Question: Is there a solvable toy model behind the Thompson–Spaepen driving force?

I am modelling a SET pulse that holds the undercooled melt in a phase-change memory cell at 700 K. For the free energy released on crystallisation I want to use

ΔG = ΔHf · (Tm − T)/Tm · 2T/(Tm + T).

The derivation sets the heat-capacity difference between liquid and crystal equal to the entropy of fusion, and then replaces ln(Tm/T) by 2(Tm − T)/(Tm + T). Is there a model, small enough to solve by hand, in which the first step comes out instead of being put in? And what does the second step cost at my temperature?

Answer

Yes: one classical coordinate is enough. Let it move between hard walls in the crystal and in a harmonic well in the liquid. The heat-capacity difference and the entropy of fusion then both equal k/2, and the driving force is (kT/2) ln(Tm/T). Replacing the logarithm turns this into your formula, and the error of that replacement can be bounded in closed form.

Conventions

Δ means liquid minus crystal, so a positive ΔG favours the crystal. ΔHf and ΔSf are the values of ΔH and ΔS at the melting temperature Tm, where ΔG = 0 and therefore ΔHf = Tm ΔSf. k is Boltzmann's constant. The pressure is zero, so Gibbs and Helmholtz energies coincide. Temperatures satisfy 0 < T < Tm unless stated otherwise.

The numbers below belong to a model phase-change alloy with an assumed melting temperature of 900 K. They are not data for Ge2Sb2Te5.

1. One coordinate

Each atom sits in its own cell in both phases, and the whole sample is in one phase or the other. Take one displacement coordinate u of one atom.

Crystal: the potential energy is 0 for −L/2 < u < L/2 and infinite outside.
Liquid: the potential energy is κu²/2 for all u.

The kinetic energy is the same function of momentum in both phases, so its contribution cancels in every difference. What remains are the configuration integrals

Zc = L,
Zl = ∫ exp(−κu²/2kT) du = √(2πkT/κ).

The free-energy difference per coordinate is

Δg = −kT ln(Zl/Zc) = (kT/2) ln[κL²/(2πkT)].

It vanishes at one temperature, which is the melting temperature of the model:

kTm = κL²/(2π).

Inserting this gives

Δg = (kT/2) ln(Tm/T).

Below Tm this is positive and the crystal is stable; above Tm it is negative and the liquid is stable. The reason is visible in the integrals: the width available to the liquid coordinate grows as √T, while the width of the crystal cage is fixed.

The other thermodynamic functions follow by differentiation:

Δs = −dΔg/dT = (k/2)[1 − ln(Tm/T)],
Δh = Δg + TΔs = kT/2,
Δc = dΔh/dT = k/2.

At T = Tm the logarithm is zero, so the entropy of fusion is k/2. This equals Δc. No parameter was adjusted to get the equality: it holds for every κ and every L.

2. Three coordinates, with numbers

Give each atom three such coordinates, independent and with the same κ and L. All differences are multiplied by three:

ΔG = (3/2) kT ln(Tm/T),
ΔHf = (3/2) kTm,
ΔCp = ΔSf = (3/2) k.

With an assumed cage width L = 0.05 nm, the chosen Tm requires κ = 2πkTm/L² = 195 eV/nm². The heat of fusion is ΔHf = 116 meV per atom. At 700 K the driving force is

ΔG = 22.74 meV per atom.

Once Tm is fixed, L and κ no longer appear in ΔG.

3. The general statement

Now forget the cages and assume that ΔCp is independent of temperature. Integrating from Tm down to T gives

ΔH = ΔHf − ΔCp (Tm − T),
ΔS = ΔSf − ΔCp ln(Tm/T).

With ΔHf = Tm ΔSf, the combination ΔG = ΔH − TΔS becomes

ΔG = ΔSf (Tm − T) − ΔCp [(Tm − T) − T ln(Tm/T)].

Setting ΔCp = ΔSf cancels the two terms in Tm − T:

ΔG = ΔSf T ln(Tm/T).

For ΔSf = (3/2)k this is the driving force of the three-coordinate model, term by term. The model therefore satisfies the thermodynamic premises at every temperature considered, and its free energy agrees with the general one before any logarithm is replaced.

4. Replacing the logarithm

Define x = (Tm − T)/(Tm + T), so that 0 < x < 1 and Tm/T = (1 + x)/(1 − x). Then

ln(Tm/T) = ln(1 + x) − ln(1 − x) = 2(x + x³/3 + x⁵/5 + …).

Keeping the first term gives ln(Tm/T) ≈ 2(Tm − T)/(Tm + T), and with ΔSf = ΔHf/Tm

ΔG_TS = ΔHf · (Tm − T)/Tm · 2T/(Tm + T).

This is the Thompson–Spaepen expression. All the omitted terms are positive, so it lies below the logarithmic result. Measured against ΔG_TS, the shortfall is

r = (ΔG − ΔG_TS)/ΔG_TS = x²/3 + x⁴/5 + x⁶/7 + …

The first term is a lower bound. Replacing each of the denominators 5, 7, … by 3 leaves a geometric series, which is an upper bound:

x²/3 < r < x²/[3(1 − x²)] = (Tm − T)²/(12 T Tm).

For the model alloy at two temperatures:

T = 700 K
  logarithmic form: 22.74 meV per atom
  Thompson–Spaepen: 22.62 meV per atom
  r = 0.526 %, between the bounds 0.521 % and 0.529 %

T = 500 K
  logarithmic form: 37.99 meV per atom
  Thompson–Spaepen: 36.93 meV per atom
  r = 2.86 %, below the upper bound 2.96 %

So at your pulse temperature the second step costs less than one per cent of the driving force in this model.

The factor 2T/(Tm + T) does more than that. If ΔCp were zero, the general formula would reduce to ΔHf (Tm − T)/Tm, which for the same ΔHf and Tm is 25.9 meV per atom at 700 K. The factor multiplies this by 0.875. It carries the effect of the liquid's larger heat capacity: on cooling, the liquid loses its excess enthalpy and its excess entropy, and the net effect is a smaller driving force.

The two forms also place the largest driving force differently. Since dΔG/dT = −ΔS, the maximum of the logarithmic form lies where ΔS = 0, at T = Tm/e = 331 K. For the Thompson–Spaepen form, write t = T/Tm and differentiate t(1 − t)/(1 + t). The condition is t² + 2t − 1 = 0, whose positive root is t = √2 − 1, or 373 K.

The logarithmic and Thompson–Spaepen curves nearly coincide at the pulse temperature and separate visibly at deeper undercooling, where the Thompson–Spaepen maximum is lower and lies at a higher temperature. The straight line for ΔCp = 0 keeps rising on cooling and has no such maximum. All three show the driving force per atom against temperature, with Tm = 900 K and ΔHf = 116 meV per atom held fixed.

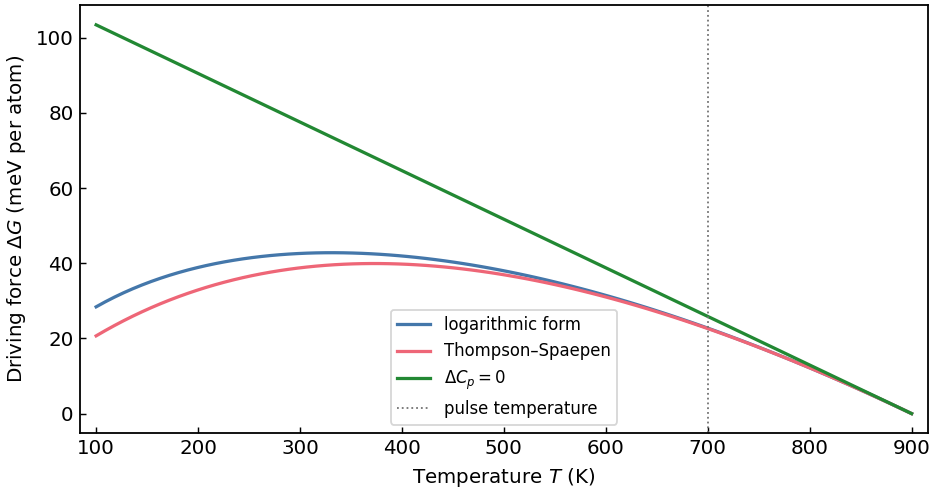

5. What the equality ΔCp = ΔSf means

In the model ΔH = (3/2)kT, which extrapolates to zero at T = 0. To see that this is the essential feature, raise the bottom of the liquid well by an energy E₀ ≥ 0 per atom. The liquid's configuration integral gains a factor exp(−E₀/kT). Let Tm now denote the new melting temperature, fixed again by ΔG = 0. Then

ΔG = E₀ (1 − T/Tm) + (3/2) kT ln(Tm/T),
ΔSf = E₀/Tm + (3/2) k,
ΔCp = (3/2) k.

The equality ΔCp = ΔSf now holds if and only if E₀ = 0. Thus, in this family of models, the Thompson–Spaepen premise says that the liquid's excess enthalpy is entirely thermal, with no fixed energy cost for leaving the crystal.

Write E₀ = f ΔHf, with 0 ≤ f < 1. Then (3/2)kTm = (1 − f)ΔHf, and

ΔG/ΔHf = f (1 − T/Tm) + (1 − f)(T/Tm) ln(Tm/T).

Because ln y < y − 1 for y > 1, setting y = Tm/T shows that (T/Tm) ln(Tm/T) < 1 − T/Tm. A larger f therefore gives a larger driving force per unit heat of fusion. At 700 K, with the same assumed Tm, the ratio is 0.195 for f = 0 and 0.209 for an assumed f = 0.5. The Thompson–Spaepen formula gives 0.194 in both cases, since it contains no f. For f = 0.5 it is low by 6.90 % of the model's value, and this error comes mainly from the premise, not from the logarithm.

6. Reading the number in a SET pulse

Suppose that atoms join and leave a flat crystal face one at a time, that the face keeps its area, and that the two rates obey detailed balance. For the model with E₀ = 0,

(leaving rate)/(joining rate) = exp(−ΔG/kT) = (T/Tm)^(3/2).

At 700 K this ratio is 0.686. The fraction of joining events that survives as net growth is one minus the ratio, 0.314. With ΔG_TS in the exponent the fraction is 0.313. The driving force fixes this fraction; the joining rate itself is a separate kinetic input.

Summary

Hard walls in the crystal and a harmonic well at the same energy in the liquid give ΔCp = ΔSf and ΔG = ΔSf T ln(Tm/T). The first term of the logarithm's series in (Tm − T)/(Tm + T) then gives

ΔG ≈ ΔHf · (Tm − T)/Tm · 2T/(Tm + T),

which lies below the logarithmic form by a fraction r of its own value, with r < (Tm − T)²/(12 T Tm).